# Gordon decomposition and the Dirac value g = 2

## Conventions

Units with $\hbar=c=1$ are used except in the numerical section. The metric is $\eta^{\mu\nu}=\mathrm{diag}(1,-1,-1,-1)$. Greek indices run from 0 to 3, Latin indices from 1 to 3, and repeated indices are summed. A particle of mass $m>0$ and signed charge $q$ (for the electron $q=-e$ with $e>0$) obeys the minimally coupled Dirac equation

$$(i\gamma^\mu D_\mu-m)\psi=0,\qquad D_\mu=\partial_\mu+iqA_\mu. \tag{1}$$

The potential $A^\mu=(A^0,\mathbf A)$ is a prescribed classical field. The tensor $F_{\mu\nu}=\partial_\mu A_\nu-\partial_\nu A_\mu$ contains the electric field as $F_{0i}=\mathcal E^i$ and the magnetic field as $F_{ij}=-\epsilon_{ijl}B^l$.

With $\{\gamma^\mu,\gamma^\nu\}=2\eta^{\mu\nu}$ and $\sigma^{\mu\nu}=\tfrac i2[\gamma^\mu,\gamma^\nu]$, a product of two Dirac matrices splits into a symmetric and an antisymmetric part:

$$\gamma^\mu\gamma^\nu=\eta^{\mu\nu}-i\sigma^{\mu\nu}. \tag{2}$$

The adjoint spinor is $\bar\psi=\psi^\dagger\gamma^0$. In the Dirac representation, built from the Pauli matrices $\sigma^i$,

$$\gamma^0=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\qquad \gamma^i=\begin{pmatrix}0&\sigma^i\\-\sigma^i&0\end{pmatrix},\qquad \Sigma^i=\begin{pmatrix}\sigma^i&0\\0&\sigma^i\end{pmatrix}.$$

With $\alpha^i=\gamma^0\gamma^i$ it follows that $\sigma^{0i}=i\alpha^i$ and $\sigma^{ij}=\epsilon_{ijl}\Sigma^l$.

The $g$ factor is defined through the two-component Pauli Hamiltonian

$$H_g=\frac{\boldsymbol\pi^2}{2m}-\boldsymbol\mu\cdot\mathbf B,\qquad \boldsymbol\pi=-i\nabla-q\mathbf A,\qquad \boldsymbol\mu=g\,\frac{q}{2m}\,\frac{\boldsymbol\sigma}{2}. \tag{3}$$

It is the number for which $H_g$ reproduces the positive-energy dynamics of (1) at low momentum in a weak static magnetic field.

## Statement

**Gordon decomposition.** Let $u(p)$ and $u(p')$ be free positive-energy spinors of the same mass, so that $(\gamma\cdot p-m)u(p)=0$ and likewise for $p'$. Then

$$\bar u(p')\gamma^\mu u(p)=\frac1{2m}\,\bar u(p')\left[(p+p')^\mu+i\sigma^{\mu\nu}(p'-p)_\nu\right]u(p). \tag{4}$$

**Second-order equation.** Every solution of (1) satisfies

$$\left(D_\mu D^\mu+m^2+\frac q2\,\sigma^{\mu\nu}F_{\mu\nu}\right)\psi=0. \tag{5}$$

**Magnetic moment.** Each of (4) and (5) leads to

$$\boldsymbol\mu=\frac{q}{2m}\,\boldsymbol\sigma,\qquad g=2. \tag{6}$$

**Levels in a uniform field.** For $A^0=0$ and $\mathbf B=B\hat{\mathbf z}$ with $B>0$, the energies are given by

$$E^2=m^2+p_z^2+2n|q|B,\qquad n=0,1,2,\dots \tag{7}$$

For a given $p_z$, orbit centre and sign of $E$, there is one state with $n=0$ and there are two for each $n\ge1$.

## First derivation: the current between free states

This route splits the free current, couples it to a weak field and compares the scattering amplitude with that of $H_g$.

### The identity

Write $u=u(p)$, $u'=u(p')$ and $k=p'-p$. Since $\gamma^0\gamma^{\mu\dagger}\gamma^0=\gamma^\mu$, the adjoint of the free equation is $\bar u'(\gamma\cdot p'-m)=0$. Using the free equation once on each side gives

$$\bar u'\left[(\gamma\cdot p')\gamma^\mu+\gamma^\mu(\gamma\cdot p)\right]u=2m\,\bar u'\gamma^\mu u.$$

By (2) and the antisymmetry of $\sigma^{\mu\nu}$,

$$(\gamma\cdot p')\gamma^\mu=p'^\mu+i\sigma^{\mu\nu}p'_\nu,\qquad \gamma^\mu(\gamma\cdot p)=p^\mu-i\sigma^{\mu\nu}p_\nu.$$

The sum of these two expressions is $(p+p')^\mu+i\sigma^{\mu\nu}k_\nu$, and division by $2m$ proves (4).

Now let $\psi$ be a superposition of the waves $u(p)e^{-ip\cdot x}$. Each term of a bilinear in $\bar\psi$ and $\psi$ carries a factor $e^{ik\cdot x}$, on which $\partial_\nu$ acts as $ik_\nu$. Term by term, (4) becomes

$$q\bar\psi\gamma^\mu\psi=\frac{iq}{2m}\left[\bar\psi\,\partial^\mu\psi-(\partial^\mu\bar\psi)\psi\right]+\frac q{2m}\,\partial_\nu\left(\bar\psi\sigma^{\mu\nu}\psi\right).$$

The first part is the convection current. In a stationary state the spatial part of the second is $\nabla\times\mathbf M$, the current of a magnetisation $\mathbf M=(q/2m)\,\bar\psi\boldsymbol\Sigma\psi$.

### Coupling to a static field

For $A^0=0$, equation (1) has the Hamiltonian

$$H=\boldsymbol\alpha\cdot\boldsymbol\pi+\gamma^0m, \tag{8}$$

so the perturbation of the free motion is $V=-q\,\boldsymbol\alpha\cdot\mathbf A$. Take $\mathbf A$ static and localised, with Fourier transform

$$\tilde{\mathbf A}=\int d^3x\;e^{-i\mathbf k\cdot\mathbf x}\,\mathbf A(\mathbf x).$$

An integration by parts gives $\tilde{\mathbf B}=i\mathbf k\times\tilde{\mathbf A}$ for the transform of the magnetic field. The free spinors are

$$u(p)=\sqrt{E+m}\begin{pmatrix}\chi\\[2pt] \dfrac{\boldsymbol\sigma\cdot\mathbf p}{E+m}\,\chi\end{pmatrix},\qquad E=\sqrt{m^2+\mathbf p^2},\qquad \chi^\dagger\chi=1.$$

They obey $u^\dagger u=2E$, so the waves $u\,e^{i\mathbf p\cdot\mathbf x}/\sqrt{2E}$ have unit density.

To first order in $V$ the scattering amplitude is $-2\pi i\,\delta(E'-E)\,V_{fi}$. The matrix element is therefore needed at $E'=E$, where

$$V_{fi}=-\frac q{2E}\,\bar u'\gamma^iu\;\tilde A^i.$$

With $k_0=0$ and $k_j=-k^j$, the spin term of (4) is

$$i\sigma^{i\nu}k_\nu=-i\epsilon_{ijl}k^j\Sigma^l=i(\boldsymbol\Sigma\times\mathbf k)^i.$$

The cyclic property of the triple product gives $i(\boldsymbol\Sigma\times\mathbf k)\cdot\tilde{\mathbf A}=\boldsymbol\Sigma\cdot\tilde{\mathbf B}$. Hence

$$V_{fi}=-\frac q{2m}\,\frac1{2E}\,\bar u'\left[(\mathbf p+\mathbf p')\cdot\tilde{\mathbf A}+\boldsymbol\Sigma\cdot\tilde{\mathbf B}\right]u. \tag{9}$$

### Low momentum

Both matrices in (9) have the block form $\Gamma=\mathrm{diag}(\tau,\tau)$, with $\tau=1$ or $\tau=\sigma^i$. Insert the spinors and use $(E+m)/2E=1-\mathbf p^2/[2E(E+m)]$ to obtain

$$\frac{\bar u'\Gamma u}{2E}=\chi'^\dagger\left[\tau-\frac{\mathbf p^2\,\tau+(\boldsymbol\sigma\cdot\mathbf p')\,\tau\,(\boldsymbol\sigma\cdot\mathbf p)}{2E(E+m)}\right]\chi.$$

The matrix $\tau$ has norm 1, and $\boldsymbol\sigma\cdot\mathbf p$ and $\boldsymbol\sigma\cdot\mathbf p'$ have norm $|\mathbf p|$. The norm of the fraction is thus at most $\mathbf p^2/[E(E+m)]\le\mathbf p^2/2m^2$. At fixed $\tilde{\mathbf A}$ both terms in the bracket of (9) are of first order in the momenta, so the fraction contributes at third order. To first order in the momenta,

$$V_{fi}=-\frac q{2m}\,\chi'^\dagger\left[(\mathbf p+\mathbf p')\cdot\tilde{\mathbf A}+\boldsymbol\sigma\cdot\tilde{\mathbf B}\right]\chi. \tag{10}$$

With $\mathbf P=-i\nabla$, the part of the Pauli Hamiltonian (3) that is linear in the field is

$$-\frac q{2m}\left[\mathbf P\cdot\mathbf A+\mathbf A\cdot\mathbf P+\frac g2\,\boldsymbol\sigma\cdot\mathbf B\right].$$

Between the waves $\chi e^{i\mathbf p\cdot\mathbf x}$ and $\chi'e^{i\mathbf p'\cdot\mathbf x}$ its matrix element is

$$-\frac q{2m}\,\chi'^\dagger\left[(\mathbf p+\mathbf p')\cdot\tilde{\mathbf A}+\frac g2\,\boldsymbol\sigma\cdot\tilde{\mathbf B}\right]\chi.$$

The convection term agrees with that of (10) for any $g$. Equality of the spin terms requires $g/2=1$, which proves (6).

## Second derivation: the spectrum of the squared equation

This route keeps the field to all orders and reads $g$ from the energy levels.

### Squaring

Apply $i\gamma^\mu D_\mu+m$ to (1). The cross terms cancel and leave $[(\gamma^\mu D_\mu)^2+m^2]\psi=0$. The covariant derivatives obey $[D_\mu,D_\nu]=iqF_{\mu\nu}$, so (2) gives

$$(\gamma^\mu D_\mu)^2=D_\mu D^\mu-\frac i2\,\sigma^{\mu\nu}[D_\mu,D_\nu]=D_\mu D^\mu+\frac q2\,\sigma^{\mu\nu}F_{\mu\nu}.$$

This proves (5). In terms of the electric and magnetic fields,

$$\frac q2\,\sigma^{\mu\nu}F_{\mu\nu}=-q\,\boldsymbol\Sigma\cdot\mathbf B+iq\,\boldsymbol\alpha\cdot\boldsymbol{\mathcal E}. \tag{11}$$

Take $A^0=0$, a static $\mathbf A$ and $\psi\propto e^{-iEt}$. Then $\boldsymbol{\mathcal E}=0$ and $D_\mu D^\mu=-E^2+\boldsymbol\pi^2$, and (5) is block diagonal. The upper two components $\phi$ of $\psi$ satisfy

$$E^2\phi=\left(m^2+\boldsymbol\pi^2-q\,\boldsymbol\sigma\cdot\mathbf B\right)\phi, \tag{12}$$

and the lower two components $\xi$ satisfy the same equation.

### Return to the first-order equation

To count the states, the solutions of (12) must be matched to those of (1). In two-component form, (1) reads

$$(E-m)\,\phi=\boldsymbol\sigma\cdot\boldsymbol\pi\;\xi,\qquad (E+m)\,\xi=\boldsymbol\sigma\cdot\boldsymbol\pi\;\phi.$$

For $E>0$ the second equation fixes $\xi=\boldsymbol\sigma\cdot\boldsymbol\pi\,\phi/(E+m)$, and the first becomes $(E^2-m^2)\phi=(\boldsymbol\sigma\cdot\boldsymbol\pi)^2\phi$. Since $\boldsymbol\pi\times\boldsymbol\pi=iq\mathbf B$,

$$(\boldsymbol\sigma\cdot\boldsymbol\pi)^2=\boldsymbol\pi^2+i\boldsymbol\sigma\cdot(\boldsymbol\pi\times\boldsymbol\pi)=\boldsymbol\pi^2-q\,\boldsymbol\sigma\cdot\mathbf B,$$

so this condition is (12). Positive-energy solutions of (1) therefore correspond one to one to solutions of (12). For $E<0$ the same argument holds with $\xi$ as the independent spinor and $\phi=\boldsymbol\sigma\cdot\boldsymbol\pi\,\xi/(E-m)$. The square of the Hermitian operator $\boldsymbol\sigma\cdot\boldsymbol\pi$ is non-negative, so $|E|\ge m$ and the two cases cover the spectrum.

### Uniform field

Choose $\mathbf A=(0,Bx,0)$ and $q\neq0$, and set

$$\phi=e^{ip_yy+ip_zz}f(x)\,\chi_s,\qquad \sigma^3\chi_s=s\chi_s,\qquad s=\pm1.$$

With the orbit centre $x_0=p_y/qB$, equation (12) becomes

$$-f''+q^2B^2(x-x_0)^2f=\left(E^2-m^2-p_z^2+qBs\right)f.$$

The left side is a harmonic oscillator. Its square-integrable eigenfunctions are $\mathrm H_N(w)\,e^{-w^2/2}$, where $\mathrm H_N$ is a Hermite polynomial, $w=\sqrt{|q|B}\,(x-x_0)$ and $N=0,1,2,\dots$ The eigenvalues are $(2N+1)|q|B$, so

$$E^2=m^2+p_z^2+(2N+1)|q|B-qBs. \tag{13}$$

Defining the integer

$$n=N+\tfrac12\left(1-s\,\mathrm{sgn}\,q\right)$$

turns (13) into (7). The level $n=0$ arises from the single choice $N=0$, $s=\mathrm{sgn}\,q$. Each level $n\ge1$ arises from two choices: $N=n$ with $s=\mathrm{sgn}\,q$, and $N=n-1$ with $s=-\mathrm{sgn}\,q$. This proves the stated counting.

### Reading off g

The same functions $\phi$ diagonalise the Pauli Hamiltonian (3). With the cyclotron frequency $\omega_c=|q|B/m$, its eigenvalues are

$$\varepsilon_g=\frac{p_z^2}{2m}+\left(N+\frac12\right)\omega_c-\frac g2\,\frac{qB}{2m}\,s.$$

Equation (13) states that $E^2=m^2+2m\varepsilon_2$, where $\varepsilon_2$ is this expression at $g=2$. For positive energy and $2\varepsilon_2<m$,

$$E=m\sqrt{1+\frac{2\varepsilon_2}m}=m+\varepsilon_2-\frac{\varepsilon_2^2}{2m}+\dots \tag{14}$$

The difference $\varepsilon_g-\varepsilon_2=-(g-2)\,qBs/4m$ is linear in $B$ at $p_z=0$, while the terms after $\varepsilon_2$ in (14) are then at least quadratic. Agreement of $E-m$ with $\varepsilon_g$ in a weak field therefore requires $g=2$, which proves (6) a second time.

The degeneracy expresses the same fact. Under $H_g$ the two states that share a value $n\ge1$ are separated by $|g/2-1|\,\omega_c$. In (7) they coincide at every $B$: reversing the spin costs as much as one step of the orbital ladder.

## The electron at the critical field

In SI units the electron has $\boldsymbol\mu=-\mu_B\boldsymbol\sigma$, where $\mu_B=e\hbar/2m$ equals 5.79 × 10⁻⁵ eV/T, and $\omega_c=eB/m$. The critical field $B_c$ is defined by $\hbar\omega_c=mc^2$:

$$B_c=\frac{m^2c^2}{e\hbar}.$$

With $mc^2$ equal to 511.0 keV, this field is 4.41 × 10⁹ T. The magnetic length $\sqrt{\hbar/eB}$, which is the unit of $x-x_0$ in the oscillator variable $w$, there equals $\hbar/mc$, or 0.386 pm.

At $p_z=0$ the positive levels (7) are

$$E_n=mc^2\sqrt{1+2n\,\frac{B}{B_c}}.$$

The table compares them at $B=B_c$ with the expression $mc^2+n\hbar\omega_c$, which is (14) cut off after its linear term.

| $n$ | States per orbit centre | $E_n/mc^2$ | $E_n$ (keV) | $mc^2+n\hbar\omega_c$ (keV) |
|---|---|---|---|---|
| 0 | 1 | 1 | 511.0 | 511.0 |
| 1 | 2 | 1.732 | 885.1 | 1022 |
| 2 | 2 | 2.236 | 1143 | 1533 |
| 3 | 2 | 2.646 | 1352 | 2044 |
| 4 | 2 | 3.000 | 1533 | 2555 |

The lowest state has $s=-1$, with the spin opposite to the field and the moment along it. In $\varepsilon_2$ its orbital zero-point energy $\hbar\omega_c/2$, which is 255 keV at $B_c$, is cancelled by the spin energy $-\mu_BB$. Under (1) the lowest level thus stays at $mc^2$ for every field strength.

The first excitation energy at $B_c$ is $(\sqrt3-1)\,mc^2$, or 374 keV, which is smaller than the linear value of 511 keV. As a function of $B/B_c$, the level $E_n$ with $n\ge1$ has a branch point at $-1/2n$. Its power series in $B$ consequently has the radius of convergence $B_c/2n$ and diverges at the critical field, where the closed form (7) is needed.

Cutting (14) off after its linear term requires $2nB\ll B_c$, as the plot of the levels $E_n/mc^2$ against $B/B_c$ for $n=0$ to 4 at $p_z=0$ illustrates. The lowest level stays at $mc^2$, while the others rise linearly at first and then bend over. The line $mc^2+\hbar\omega_c$ is tangent to $E_1$ at $B=0$, but lies above it by 6.1% at $B_c/2$, where the series for $E_1$ reaches its radius of convergence, and by 15% at $B_c$.

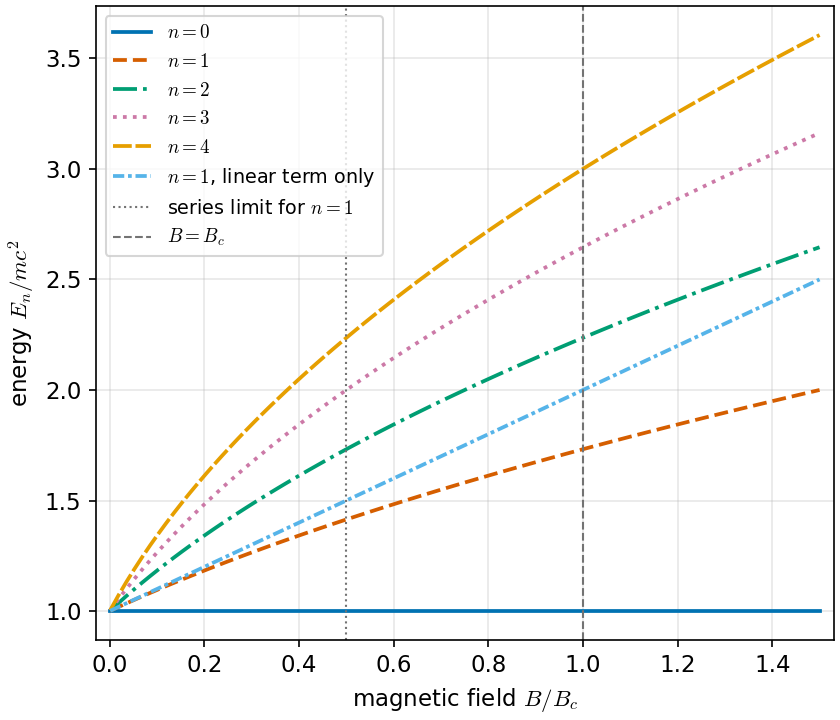

## What each route assumes

**Both routes** start from equation (1) and the algebra (2). The field is classical and prescribed, and the particle has no coupling to a quantised radiation field. The value $g=2$ and the tabulated levels are results under these premises.

Minimal coupling is a premise separate from Lorentz and gauge invariance. Both symmetries allow the additional term

$$-\kappa\,\frac{q}{4m}\,\bar\psi\,\sigma^{\mu\nu}F_{\mu\nu}\,\psi$$

in the Lagrangian density, with any real $\kappa$. By (11), in a magnetic field it adds $-\kappa(q/2m)\,\gamma^0\boldsymbol\Sigma\cdot\mathbf B$ to the Hamiltonian (8). The spin term of (9) is then multiplied by $1+\kappa$, and $g=2(1+\kappa)$. Equation (1) is the case $\kappa=0$.

**The first route** assumes the following.

- Both spinors solve the free equation with the same non-zero mass. Under this condition (4) holds at any momenta.
- The magnetic field is static and localised, and it enters to first order. It need not be uniform.
- The momenta satisfy $|\mathbf p|\ll m$ in the step from (9) to (10), where the neglected part of each spinor matrix element is bounded by $\mathbf p^2/2m^2$.

**The second route** assumes the following.

- The potential is differentiable and $\psi$ is twice differentiable. Under this condition (5) holds in any electromagnetic field.
- For (12), the scalar potential vanishes and the vector potential is static.
- For (7), the field is uniform over all space and $f(x)$ is square integrable. No restriction is placed on $B$ or $p_z$.
- The condition $\varepsilon_2\ll m$ enters in the last step, where the levels are compared with those of the Pauli Hamiltonian.

The first route uses no commutator of covariant derivatives and no bound state. The second uses neither the free spinors nor the identity (4). In each, the spin coupling comes from the term $-i\sigma^{\mu\nu}$ of (2) and the orbital coupling from the term $\eta^{\mu\nu}$, so the relative weight of these two terms fixes $g=2$.